# Longitudinal relaxation time in continuum solvation dynamics

After a sudden change in the charge of a spherical solute, the solvation energy in a Debye solvent decays exponentially with the longitudinal relaxation time $\tau_L=(\varepsilon_\infty/\varepsilon_s)\tau_D$. After a sudden change of a point dipole it decays with a time between $\tau_L$ and the Debye time $\tau_D$. A solvent with $N$ Debye terms gives a sum of $N$ exponentials. The premises below define the symbols and the range of validity.

## Premises and definitions

SI units are used, and permittivities are relative to the vacuum permittivity $\varepsilon_0$.

1. The solute is a sphere at rest, of fixed radius $a$ and constant permittivity $\varepsilon_c\ge1$. A point charge or a point dipole sits at its centre.
2. The solvent fills the region $r>a$. It is a homogeneous, isotropic continuum with a linear, local response, and neither it nor the surface of the sphere carries free charge.
3. The fields are quasi-static, so that $\mathbf E=-\nabla\phi$ at each instant.
4. The system is in equilibrium for $t<0$. At $t=0$ the charge changes by $\delta q$, or the dipole moment by $\delta\boldsymbol\mu$, and the source is constant afterwards.
5. The displacement in the solvent consists of an instantaneous part and $N$ relaxing polarisations, the Debye terms:

$$\mathbf D=\varepsilon_0\varepsilon_\infty\mathbf E+\sum_{j=1}^N\mathbf P_j,\qquad \tau_j\frac{\partial\mathbf P_j}{\partial t}+\mathbf P_j=\varepsilon_0\Delta_j\mathbf E. \tag{1}$$

Here $\varepsilon_\infty\ge1$, the strengths $\Delta_j$ are positive, and $\tau_1>\tau_2>\dots>\tau_N>0$. The static permittivity is $\varepsilon_s=\varepsilon_\infty+\sum_j\Delta_j$. The fractional strengths $f_j=\Delta_j/(\varepsilon_s-\varepsilon_\infty)$ add up to 1. A Debye solvent has $N=1$ and $\tau_1=\tau_D$.

The *reaction potential* is the potential inside the sphere minus the potential that the same source would produce in an unbounded medium of permittivity $\varepsilon_c$. Let $\phi_R(\mathbf r,t)$ be the part of it that is caused by the change at $t=0$. The *solvation energy* $U(t)$ is defined as the interaction energy of the added source with this potential:

$$U=\delta q\,\phi_R(\mathbf 0,t)\quad\text{(charge)},\qquad U=\delta\boldsymbol\mu\cdot\nabla\phi_R(\mathbf 0,t)\quad\text{(dipole)}. \tag{2}$$

Its normalised relaxation function is

$$S(t)=\frac{U(t)-U(\infty)}{U(0^+)-U(\infty)}. \tag{3}$$

The two cases are treated together by setting $\kappa=0$ for the charge and $\kappa=\varepsilon_c/2$ for the dipole, and by defining

$$\rho=\frac{\varepsilon_\infty+\kappa}{\varepsilon_s+\kappa},\qquad G=\frac1{\varepsilon_\infty+\kappa}-\frac1{\varepsilon_s+\kappa}. \tag{4}$$

## Results

**One Debye term.** The relaxation function is $S=e^{-t/\tau_L}$ for the charge and $S=e^{-t/\tau_\mu}$ for the dipole, with

$$\tau_L=\frac{\varepsilon_\infty}{\varepsilon_s}\,\tau_D,\qquad \tau_\mu=\frac{2\varepsilon_\infty+\varepsilon_c}{2\varepsilon_s+\varepsilon_c}\,\tau_D. \tag{5}$$

These times obey $\tau_L<\tau_\mu<\tau_D$. Neither depends on the radius or on the size of the change, and $\tau_L$ does not depend on $\varepsilon_c$.

**Several Debye terms.** The relaxation function is

$$S(t)=\sum_{k=1}^N w_k\,e^{-t/T_k}, \tag{6}$$

where the times $T_k$ are the $N$ roots of

$$\varepsilon_\infty+\kappa+\sum_{j=1}^N\frac{\Delta_j\,T}{T-\tau_j}=0. \tag{7}$$

They interlace with the Debye times, $\tau_1>T_1>\tau_2>\dots>\tau_N>T_N>0$, and each is longer for the dipole than for the charge. The weights are positive, add up to 1, and are given by

$$w_k=\frac{T_k}{G}\left[\sum_{j=1}^N\frac{\Delta_j\tau_j}{(1-\tau_j/T_k)^2}\right]^{-1}. \tag{8}$$

**Mean time and initial time.** The mean time $\langle\tau\rangle=\int_0^\infty S\,dt$ and the initial time $\tau_{\rm in}=-1/\dot S(0^+)$ are

$$\langle\tau\rangle=\rho\sum_jf_j\tau_j,\qquad \tau_{\rm in}=\rho\Big(\sum_j\frac{f_j}{\tau_j}\Big)^{-1}. \tag{9}$$

The factor $\rho$, which multiplies $\tau_D$ in (5), thus multiplies the weighted arithmetic mean of the Debye times in $\langle\tau\rangle$ and their weighted harmonic mean in $\tau_{\rm in}$.

## Proof

### Step 1. The permittivity in the Laplace domain

All the equations are linear. The fields at $t>0$ are therefore the static fields of the initial state plus the fields caused by the change, and from here on the symbols denote the latter. They vanish for $t<0$. Equation (1) keeps $\mathbf P_j$ continuous when $\mathbf E$ makes a finite jump, so $\mathbf P_j(0^+)=0$.

Define the Laplace transform by $\hat u(p)=\int_0^\infty e^{-pt}u(t)\,dt$, at first for real $p>0$. The transform of $\partial\mathbf P_j/\partial t$ is then $p\hat{\mathbf P}_j$, and (1) gives $(1+p\tau_j)\hat{\mathbf P}_j=\varepsilon_0\Delta_j\hat{\mathbf E}$. Summing over $j$,

$$\hat{\mathbf D}=\varepsilon_0\,\varepsilon(p)\,\hat{\mathbf E},\qquad \varepsilon(p)=\varepsilon_\infty+\sum_{j=1}^N\frac{\Delta_j}{1+p\tau_j}. \tag{10}$$

The function $\varepsilon(p)$ equals $\varepsilon_s$ at $p=0$ and tends to $\varepsilon_\infty$ as $p\to\infty$. For $p>0$ it is positive and independent of position, so Gauss's law $\nabla\cdot\hat{\mathbf D}=0$ and premise 3 give $\nabla^2\hat\phi=0$ in the solvent. At each $p$ the problem is that of electrostatics with an outer permittivity $\varepsilon(p)$.

### Step 2. The boundary-value problem

Let $l=0$ and $m=\delta q$ for the charge. Let $l=1$ and $m=|\delta\boldsymbol\mu|$ for the dipole, with the polar axis $z$ along $\delta\boldsymbol\mu$. A step of height $m$ has the transform $m/p$; write $M=m/(4\pi\varepsilon_0p)$.

The potential inside is the source term plus a harmonic function that is regular at the origin. The potential outside is harmonic and vanishes at infinity. Since $1$, $1/r$, $r\cos\theta$ and $\cos\theta/r^2$ are harmonic for $r>0$, these requirements are met for $l=0$ and $l=1$ by

$$\hat\phi_{\rm in}=\left(\frac{M}{\varepsilon_c\,r^{l+1}}+\hat A\,r^l\right)\cos^l\theta,\qquad \hat\phi_{\rm out}=\frac{\hat B}{r^{l+1}}\cos^l\theta.$$

The potential is continuous at $r=a$. The radial displacement is continuous too, because the surface has no free charge. The two conditions read

$$\frac{M}{\varepsilon_c}+\hat Aa^{2l+1}=\hat B,\qquad -(l+1)M+l\varepsilon_c\hat Aa^{2l+1}=-(l+1)\,\varepsilon(p)\hat B.$$

Inserting $\hat Aa^{2l+1}=\hat B-M/\varepsilon_c$ from the first into the second gives $[(l+1)\varepsilon(p)+l\varepsilon_c]\hat B=(2l+1)M$. Hence

$$\hat B=\frac{(2l+1)M}{(l+1)\varepsilon(p)+l\varepsilon_c},\qquad \hat A=\frac{M}{a^{2l+1}}\left[\frac{2l+1}{(l+1)\varepsilon(p)+l\varepsilon_c}-\frac1{\varepsilon_c}\right]. \tag{11}$$

Both permittivities are positive, so by the uniqueness theorem of electrostatics this is the solution.

### Step 3. The solvation energy

The reaction potential is $\phi_R=A(t)$ for the charge and $\phi_R=A(t)\,z$ for the dipole. In both cases (2) becomes $U(t)=mA(t)$. Divide the numerator and denominator of the first fraction in the bracket of (11) by $l+1$, and note that $l\varepsilon_c/(l+1)$ is the $\kappa$ defined above. The result is

$$\hat U(p)=\frac Kp\left[gF(p)-\frac1{\varepsilon_c}\right],\qquad F(p)=\frac1{\varepsilon(p)+\kappa}, \tag{12}$$

where $K=m^2/(4\pi\varepsilon_0a^{2l+1})$ and $g=(2l+1)/(l+1)$. Thus $g=1$ for the charge and $g=3/2$ for the dipole. Written out, the two cases are

$$p\hat U=K\left[\frac1{\varepsilon(p)}-\frac1{\varepsilon_c}\right]\quad\text{(charge)},\qquad p\hat U=-\frac{2K}{\varepsilon_c}\,\frac{\varepsilon(p)-\varepsilon_c}{2\varepsilon(p)+\varepsilon_c}\quad\text{(dipole)}.$$

Expression (12) is rational in $p$ and so extends to the complex plane. At a pole of $\varepsilon(p)$ the function $F$ vanishes. The decay times are therefore set by the zeros of $\varepsilon(p)+\kappa$, and the Debye times themselves do not appear as decay times.

### Step 4. The zeros

The product $Q(p)=[\varepsilon(p)+\kappa]\prod_j(1+p\tau_j)$ is a polynomial of degree $N$, so $\varepsilon+\kappa$ has at most $N$ zeros. On the real axis, away from the poles $p=-1/\tau_j$,

$$\varepsilon'(p)=-\sum_j\frac{\Delta_j\tau_j}{(1+p\tau_j)^2}<0. \tag{13}$$

The function $\varepsilon$ tends to $+\infty$ just to the right of each pole and to $-\infty$ just to the left of it.

Between the neighbouring poles $-1/\tau_{k+1}$ and $-1/\tau_k$, the sum $\varepsilon+\kappa$ thus falls monotonically from $+\infty$ to $-\infty$ and passes once through zero. These intervals supply $N-1$ zeros. To the left of $-1/\tau_N$ it falls from the positive value $\varepsilon_\infty+\kappa$ at $p\to-\infty$ to $-\infty$, which supplies one more.

All $N$ zeros are now accounted for, and they are real, negative and simple. Write them as $p_k=-1/T_k$. Their positions give the interlacing $\tau_k>T_k>\tau_{k+1}$ for $k<N$, and $\tau_N>T_N>0$. Setting $p=-1/T$ in $\varepsilon(p)+\kappa=0$ gives (7).

Since $Q(0)=\varepsilon_s+\kappa$, the polynomial factorises as $Q(p)=(\varepsilon_s+\kappa)\prod_k(1+pT_k)$. By its definition its leading coefficient is $(\varepsilon_\infty+\kappa)\prod_j\tau_j$. Comparing the two forms gives the product rule

$$\prod_kT_k=\rho\prod_j\tau_j. \tag{14}$$

### Step 5. Return to the time domain

The function $p\hat U$ is bounded at infinity and its poles lie on the negative real axis. The initial-value and final-value theorems therefore apply, and give $U(0^+)$ and $U(\infty)$ as its limits for $p\to\infty$ and $p\to0$:

$$U(0^+)=K\left[\frac g{\varepsilon_\infty+\kappa}-\frac1{\varepsilon_c}\right],\qquad U(\infty)=K\left[\frac g{\varepsilon_s+\kappa}-\frac1{\varepsilon_c}\right]. \tag{15}$$

The energy falls during the relaxation by $U(0^+)-U(\infty)=gKG>0$. Subtract $U(\infty)/p$ from (12) and divide by this amount. The factors $K$ and $g$ and the term $1/\varepsilon_c$ cancel, leaving

$$\hat S(p)=\frac{F(p)-F(0)}{G\,p}. \tag{16}$$

Thus $S$ is independent of $a$ and $m$, and it depends on $\varepsilon_c$ through $\kappa$, which is zero for the charge.

The numerator of (16) vanishes at $p=0$, so there is no pole at the origin. The remaining poles are the simple poles $p_k$ of $F$, with residues $1/\varepsilon'(p_k)$, and $\hat S$ vanishes at infinity. Its partial-fraction expansion is therefore

$$\hat S(p)=\sum_k\frac{w_k}{p-p_k},\qquad w_k=\frac1{G\,p_k\,\varepsilon'(p_k)}. \tag{17}$$

Each term is the transform of $w_ke^{-t/T_k}$, which proves (6). Inserting (13) and $p_k=-1/T_k$ gives (8). The weights are positive because $p_k$ and $\varepsilon'(p_k)$ are both negative. Their sum is the limit of $p\hat S$ for $p\to\infty$, which by (16) is $[F(\infty)-F(0)]/G=1$. Consequently $S$ falls monotonically from 1 to 0.

The reaction potential of the initial source is constant in time. The interaction energy of the complete final source with the complete reaction potential is therefore a constant plus a multiple of $U(t)$. Provided that this multiple is not zero, it has the same relaxation function $S(t)$.

### Step 6. One Debye term

For $N=1$ there is one exponential, of weight 1, and (14) gives its time as $T_1=\rho\tau_D$. The same follows directly from (10), which now gives

$$F(p)=\frac{1+p\tau_D}{(\varepsilon_s+\kappa)(1+p\rho\tau_D)},\qquad F(p)-F(0)=\frac{p\,\tau_D(1-\rho)}{(\varepsilon_s+\kappa)(1+p\rho\tau_D)}.$$

By (4), $G=(1-\rho)/[\rho(\varepsilon_s+\kappa)]$. Equation (16) becomes

$$\hat S(p)=\frac{\rho\tau_D}{1+p\rho\tau_D},\qquad S(t)=e^{-t/(\rho\tau_D)}.$$

Putting $\kappa=0$ gives $\tau_L$, and putting $\kappa=\varepsilon_c/2$ gives $\tau_\mu$, which proves (5). The factor $\rho=1-(\varepsilon_s-\varepsilon_\infty)/(\varepsilon_s+\kappa)$ increases with $\kappa$ and is less than 1, so $\tau_L<\tau_\mu<\tau_D$.

For the charge, the origin of the shortening can be read from (1). Spherical symmetry and Gauss's law fix the radial displacement at $D=\delta q/(4\pi r^2)$ for all $t>0$. The field is then $E=(D-P_1)/(\varepsilon_0\varepsilon_\infty)$, and substituting it into the relaxation equation gives

$$\tau_D\frac{\partial P_1}{\partial t}+\frac{\varepsilon_s}{\varepsilon_\infty}P_1=\frac{\Delta_1}{\varepsilon_\infty}D,\qquad P_1=\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)D\,\big(1-e^{-t/\tau_L}\big).$$

The growing polarisation weakens the field that drives it, and this multiplies the restoring term by $\varepsilon_s/\varepsilon_\infty$. Hence $\tau_D$ is the relaxation time at fixed $E$, and $\tau_L$ is the relaxation time at fixed $D$. The polarisation here is radial and spherically symmetric, and so free of curl, which is the meaning of *longitudinal*.

For the dipole, (11) makes $p\hat{\mathbf D}$ in the solvent proportional to $\varepsilon(p)/[\varepsilon(p)+\kappa]$. This depends on $p$, so the displacement changes during the relaxation, and the condition of fixed $D$ does not hold.

### Step 7. Mean time and initial time

The mean time is $\hat S(0)$, which by (16) equals $F'(0)/G$. From (12) and (13),

$$F'(0)=\frac{\sum_j\Delta_j\tau_j}{(\varepsilon_s+\kappa)^2},\qquad G=\frac{\varepsilon_s-\varepsilon_\infty}{(\varepsilon_\infty+\kappa)(\varepsilon_s+\kappa)}.$$

Their quotient is $\rho\sum_jf_j\tau_j$, the first formula of (9).

For large $p$, (10) gives $\varepsilon(p)=\varepsilon_\infty+p^{-1}\sum_j\Delta_j/\tau_j+O(p^{-2})$. Expanding (16) then gives

$$\hat S(p)=\frac1p-\frac1{p^2}\,\frac{\sum_j\Delta_j/\tau_j}{G(\varepsilon_\infty+\kappa)^2}+O(p^{-3}).$$

By (17), the coefficient of $p^{-2}$ is $-\sum_kw_k/T_k=\dot S(0^+)$. Since $G(\varepsilon_\infty+\kappa)^2=\rho(\varepsilon_s-\varepsilon_\infty)$, the second formula of (9) follows.

The ratio $\langle\tau\rangle/\tau_{\rm in}=(\sum_jf_j\tau_j)(\sum_jf_j/\tau_j)$ does not contain $\kappa$, so it is the same for the charge and the dipole. By the Cauchy–Schwarz inequality it is at least $(\sum_jf_j)^2=1$. It exceeds 1 for $N\ge2$, because the $\tau_j$ are distinct.

### Step 8. Dependence on the cavity permittivity

Differentiating $\varepsilon(p_k)+\kappa=0$ with respect to $\kappa$ gives $dp_k/d\kappa=-1/\varepsilon'(p_k)$. With $T_k=-1/p_k$ and (17),

$$\frac{dT_k}{d\kappa}=-\frac{T_k^2}{\varepsilon'(p_k)}=G\,w_kT_k>0.$$

Each time grows as $\kappa$ goes from 0 to $\varepsilon_c/2$. Each is therefore longer for the dipole than for the charge, which completes the proof of the stated results.

## Limit of widely separated Debye times

Define the plateau permittivities $\varepsilon^{(k)}=\varepsilon_\infty+\sum_{j\ge k}\Delta_j$, so that $\varepsilon^{(1)}=\varepsilon_s$ and $\varepsilon^{(N+1)}=\varepsilon_\infty$. Put $p=x/\tau_k$ with $x\ne0$, and let all ratios $\tau_j/\tau_{j+1}$ tend to infinity at fixed strengths. In (10) the slower terms then vanish and the faster ones tend to $\Delta_j$, so that

$$\varepsilon\to\varepsilon^{(k+1)}+\frac{\Delta_k}{1+x}.$$

This is a single Debye term. The zero of $\varepsilon+\kappa$ lies at $x=-(\varepsilon^{(k)}+\kappa)/(\varepsilon^{(k+1)}+\kappa)$, and near it the function and its derivative converge uniformly. At the zero, $p\,\varepsilon'(p)$ tends to $-x\Delta_k/(1+x)^2=(\varepsilon^{(k)}+\kappa)(\varepsilon^{(k+1)}+\kappa)/\Delta_k$. With (17),

$$T_k\to\frac{\varepsilon^{(k+1)}+\kappa}{\varepsilon^{(k)}+\kappa}\,\tau_k,\qquad w_k\to\frac1G\left[\frac1{\varepsilon^{(k+1)}+\kappa}-\frac1{\varepsilon^{(k)}+\kappa}\right]. \tag{18}$$

In this limit each Debye term obeys a formula of the form (5) between its own two plateaus. Its weight is its share of the total change in $1/(\varepsilon+\kappa)$. A step of given height in $\varepsilon$ therefore counts for more when it lies at low permittivity, where the fast terms lie.

## Numerical illustration: a three-term model alcohol

The solvent is a model liquid with three Debye terms that stands in for methanol. Its parameters are assumed round values, so the results belong to the model and are not properties of methanol. The assumed high-frequency permittivity is $\varepsilon_\infty=$ 3, and the assumed strengths and times are:

| $j$ | $\Delta_j$ | $\tau_j$ (ps) | $f_j$ |
|---|---|---|---|
| 1 | 27 | 50 | 0.900 |
| 2 | 1 | 7 | 0.0333 |
| 3 | 2 | 1 | 0.0667 |

They give $\varepsilon_s=$ 33. The solute has an assumed radius of 0.3 nm and an assumed permittivity $\varepsilon_c=$ 2. Either its charge changes by one elementary charge, or its dipole moment changes by 5 debye.

Multiplying (7) by $\prod_j(T-\tau_j)$ gives a cubic with one root in each of the intervals $(\tau_2,\tau_1)$, $(\tau_3,\tau_2)$ and $(0,\tau_3)$. The roots and their weights from (8) are:

| $k$ | $T_k$, charge (ps) | $w_k$, charge | $T_k$, dipole (ps) | $w_k$, dipole |
|---|---|---|---|---|
| 1 | 11.3 | 0.225 | 12.0 | 0.306 |
| 2 | 5 | 0.260 | 5.34 | 0.254 |
| 3 | 0.566 | 0.516 | 0.640 | 0.440 |

Equations (4), (9) and (15) give the overall quantities without use of the roots:

| Quantity | Charge | Dipole |
|---|---|---|
| $\rho$ | 0.0909 | 0.118 |
| $\langle\tau\rangle$ (ps) | 4.12 | 5.33 |
| $\tau_{\rm in}$ (ps) | 1.02 | 1.32 |
| $U(0^+)-U(\infty)$ (eV) | 1.45 | 0.191 |

The sums $\sum_kw_kT_k$ and $\sum_kw_k/T_k$ formed from the roots reproduce $\langle\tau\rangle$ and $1/\tau_{\rm in}$. The mean time exceeds the initial time by a factor of 4.05 in both cases, and the dipole's mean time is 1.29 times that of the charge.

The fastest Debye term holds a fraction 0.0667 of the dielectric strength, yet the fastest mode has the largest weight in both cases, and more than half of the total for the charge. For the charge, the limiting formulas (18) would give $w_3=$ 0.440 and $T_1=$ 9.09 ps. At the finite time ratios of the model, the full values are 0.516 and 11.3 ps.

The last table compares (6) with a single exponential of the same mean time.

| $t$ (ps) | $S$, charge | $e^{-t/\langle\tau\rangle}$, charge | $S$, dipole | $e^{-t/\langle\tau\rangle}$, dipole |
|---|---|---|---|---|
| 1 | 0.506 | 0.784 | 0.585 | 0.829 |
| 10 | 0.128 | 0.0882 | 0.173 | 0.153 |
| 30 | 0.0163 | 6.86 × 10⁻⁴ | 0.0263 | 0.00359 |

For both sources, $S$ lies below the single exponential at the first time and above it at the two later times. The final decay is governed by $T_1$, which is 11.3 ps for the charge and 12.0 ps for the dipole, in each case less than a third of the model's longest Debye time of 50 ps.

Compared with a single exponential of the same mean time, the full $S(t)$ of (6) falls faster at first and more slowly later, as the plot shows for the charge and the dipole in the model alcohol with $\varepsilon_c=$ 2. On the logarithmic scale the single exponentials are straight lines, with $\langle\tau\rangle=$ 4.12 ps for the charge and 5.33 ps for the dipole. Each full curve drops steeply while the fastest mode decays, then crosses its line and approaches the shallower slope set by $T_1$.

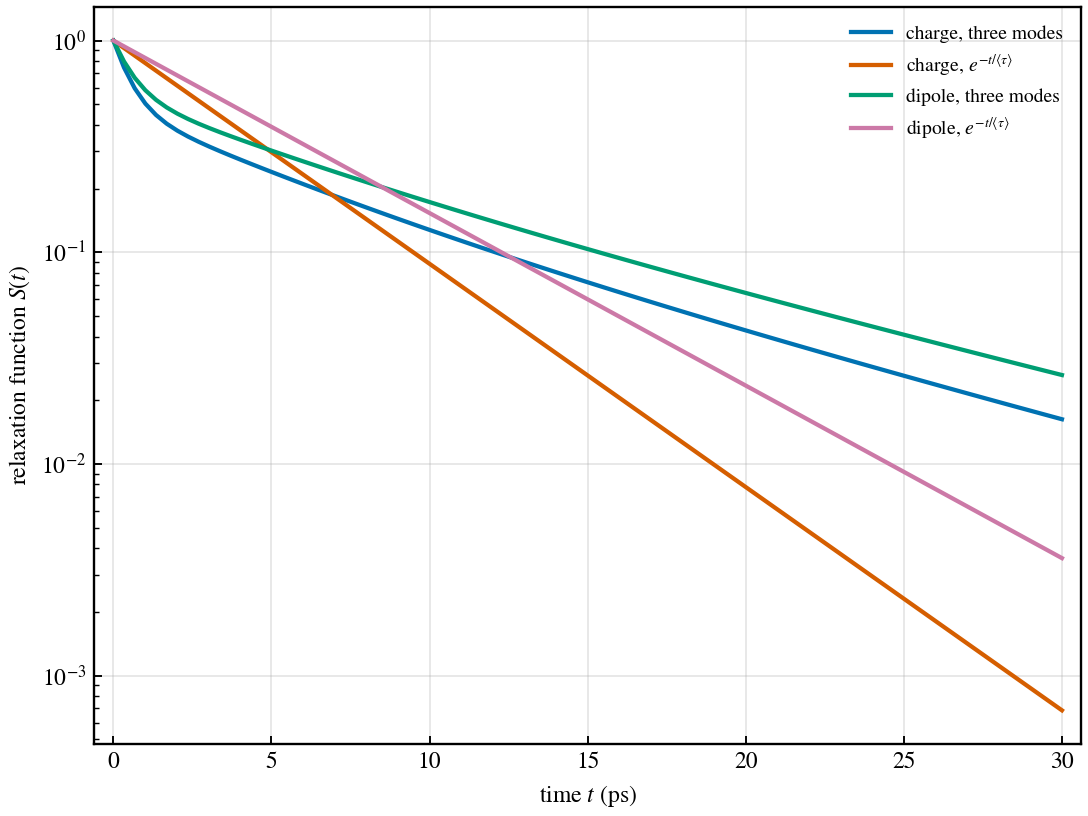

